\section{Node-conserving correlation rules and allowed crossings}

\subsection*{Scaling and nodes}
One nonrelativistic electron is bound by fixed nuclei of charges $Z_A\le Z_B$, a distance $R$ apart. We use atomic units and omit nuclear repulsion. With $Z=Z_A+Z_B$, measuring lengths in $1/Z$ leaves two parameters:
\begin{equation}
E=Z^2\varepsilon(x,\gamma),\qquad x=ZR,\qquad \gamma=(Z_B-Z_A)/Z .
\end{equation}
The scaled charges are $\zeta_{A,B}=(1\mp\gamma)/2$. For scaled electron--nucleus distances $r_{A,B}$, put $\xi=(r_A+r_B)/x$, $\eta=(r_A-r_B)/x$ and $p^2=-\varepsilon x^2/2$. States $X(\xi)Y(\eta)e^{im\phi}$ obey
\begin{align}
[(\xi^2-1)X']'+\Big[x\xi-p^2(\xi^2-1)-\frac{m^2}{\xi^2-1}-\lambda\Big]X&=0,\label{xi}\\
[(1-\eta^2)Y']'+\Big[\gamma x\eta-p^2(1-\eta^2)-\frac{m^2}{1-\eta^2}+\lambda\Big]Y&=0.\label{eta}
\end{align}
These Sturm--Liouville problems have simple eigenvalues indexed by the node numbers $n_\xi$ and $n_\eta$, which are therefore conserved as $R$ varies. Increasing $p$ lowers $\lambda$ in \eqref{xi} and raises it in \eqref{eta}, where $\lambda$ grows with $n_\eta$. Hence, at fixed $n_\xi$ and $m$, the energy rises with $n_\eta$.

\subsection*{Small separation}
For $x\ll1$, $\xi\simeq2r/x$ and $\eta\simeq\cos\theta$, so the united-atom state $nlm$ has
\begin{equation}
n_\xi=n-l-1,\qquad n_\eta=l-|m| .
\end{equation}
About the centre of charge the dipole vanishes, leaving the perturbation
\begin{equation}
-\frac q2\,\partial_z^2\frac1r=-\frac{qP_2(\cos\theta)}{r^3}+\frac{2\pi q}{3}\delta^3(\mathbf r),\qquad q=\zeta_A\zeta_Bx^2 .
\end{equation}
Using $|\psi(0)|^2=1/(\pi n^3)$ for $l=0$, and otherwise $\langle r^{-3}\rangle=2/[n^3l(l+1)(2l+1)]$ and $\langle P_2\rangle=[l(l+1)-3m^2]/[(2l-1)(2l+3)]$, gives for $\sigma$ ($m=0$) and $\pi$ ($|m|=1$) states
\begin{equation}
\varepsilon_{nl\sigma}\simeq-\frac1{2n^2}-\frac{2q}{n^3(2l-1)(2l+1)(2l+3)},\qquad
\varepsilon_{2p\pi}\simeq-\frac18+\frac q{120}.\label{small}
\end{equation}

\subsection*{Large separation}
Near $B$, with $z$ pointing towards $A$, $x(\xi-1)$ and $x(1-\eta)$ tend to the parabolic coordinates $r-z$ and $r+z$, with node numbers $n_1$ and $n_2$. Thus $n_\xi=n_1$. With $\nu=n_1+n_2+|m|+1$ and $\langle z\rangle=3\nu(n_2-n_1)/(2\zeta_B)$, the perturbation $-\zeta_A/x-\zeta_Az/x^2$ gives, as $x\to\infty$,
\begin{equation}
\varepsilon=-\frac{\zeta_B^2}{2\nu^2}-\frac{\zeta_A}{x}+\frac{3\zeta_A\nu(n_1-n_2)}{2\zeta_Bx^2}+O(x^{-3}).\label{large}
\end{equation}
For states on $A$, interchange the labels. At $\gamma=0$, $Y$ is even or odd, with $n_2$ nodes near each nucleus and, if odd, one midway:
\begin{equation}
n_\xi=n_1,\qquad n_\eta=2n_2\ \text{or}\ 2n_2+1 .
\end{equation}
The inversion parity is $(-1)^{n_\eta+m}$.

\subsection*{Charge asymmetry}
For $0<\gamma<1/3$, $\zeta_B/2<\zeta_A<\zeta_B$, so energy ordering at $n_\xi=m=0$ gives
\begin{equation}
1s\sigma\to1s(B),\qquad 2p\sigma\to1s(A),\qquad 3d\sigma\to(\nu=2)(B).
\end{equation}
For $\gamma>1/3$, $2p\sigma$ ends instead in $\nu=2$ on $B$.

For $\gamma\ll1$ and $x\gg1$, the $1s$ detuning $\gamma/2$ from \eqref{large} competes with the Holstein--Herring splitting for equal charges, $w=(x/2)e^{-x/2-1}$. To leading order, two-level diagonalisation gives
\begin{equation}
\varepsilon_{2p\sigma}-\varepsilon_{1s\sigma}\simeq\sqrt{\gamma^2/4+w^2}.
\end{equation}
The orbitals localise beyond the crossover $w=\gamma/2$, the larger root of
\begin{equation}
x_\gamma=2\ln(x_\gamma/\gamma)-2,
\end{equation}
which grows as $2\ln(1/\gamma)$ when $\gamma\to0$.

For $\gamma\to1$, averaging the weak nucleus's potential over the $1s$ density gives, to first order in $\zeta_A$,
\begin{equation}
\varepsilon_{1s\sigma}\simeq-\frac12+\zeta_A\Big[1-\frac{1-(1+x)e^{-2x}}{x}\Big].
\end{equation}

\subsection*{Allowed crossings}
The separation constant $\lambda$ is the eigenvalue of an operator commuting with the Hamiltonian, so states of equal spatial symmetry may cross, provided both $n_\xi$ and $n_\eta$ differ: at equal $p$ and $m$, one shared node number fixes $\lambda$ and hence the other. For $0\le\gamma<1/3$, $2s\sigma$ and $3d\sigma$ reach $(n_1,n_2)=(1,0)$ and $(0,1)$. By \eqref{small}, $2s\sigma$ starts below $3d\sigma$; by \eqref{large}, it ends $6\zeta_A/(\zeta_Bx^2)$ above. They must therefore cross. Diagonalising \eqref{xi} and \eqref{eta} in Laguerre and Legendre bases locates the $2s\sigma_g$--$3d\sigma_g$ crossing at $x=8.11$ for $\gamma=0$.

Comparing the $2s\sigma_g$ and $3d\sigma_g$ energies, computed from the separated equations as functions of $x$ for equal charges, shows the reversal of their order. The $2s\sigma_g$ level lies lower at small separation and rises through $3d\sigma_g$ at $x=8.11$, where $\varepsilon=-0.0718$. Although the two states have the same spatial symmetry, they differ in both node numbers, and no gap opens.

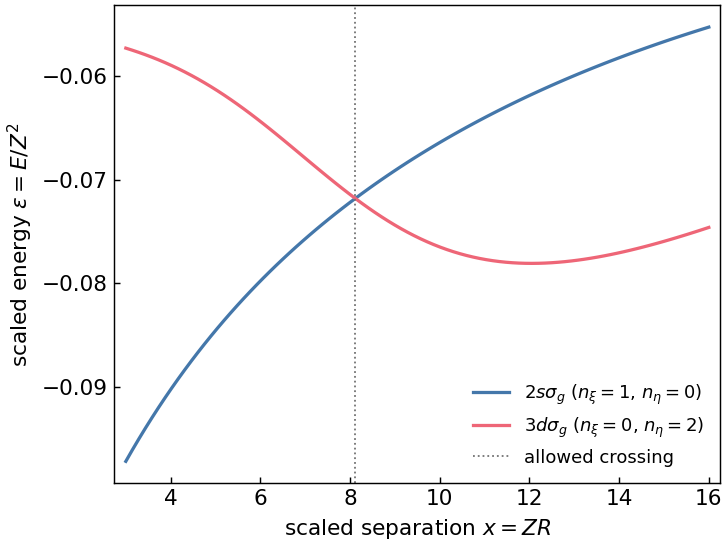

\subsection*{Carbon plus nitrogen}
Model the collision by one electron following these curves adiabatically, with $Z_A=6$ and $Z_B=7$. Then $\gamma=0.0769<1/3$, and the length and energy units are 0.0407~\AA{} and 4599~eV.

The nitrogen $1s$ electron stays in the K shell. The carbon $1s$ electron is promoted through $2p\sigma$ to $n=2$, its binding energy going from 490~eV to 575~eV. On approach, $2s\sigma$ and $3d\sigma$ cross at $x=8.24$, or $R=0.336$~\AA. The leading-order crossover to delocalised K orbitals is $x_\gamma=7.03$, or $R=0.286$~\AA. Finally, the $2p\pi$--$2p\sigma$ gap closes quadratically as $Z^2q/40$, which is 6.9~eV at $R=0.02$~\AA{} ($x=0.49$).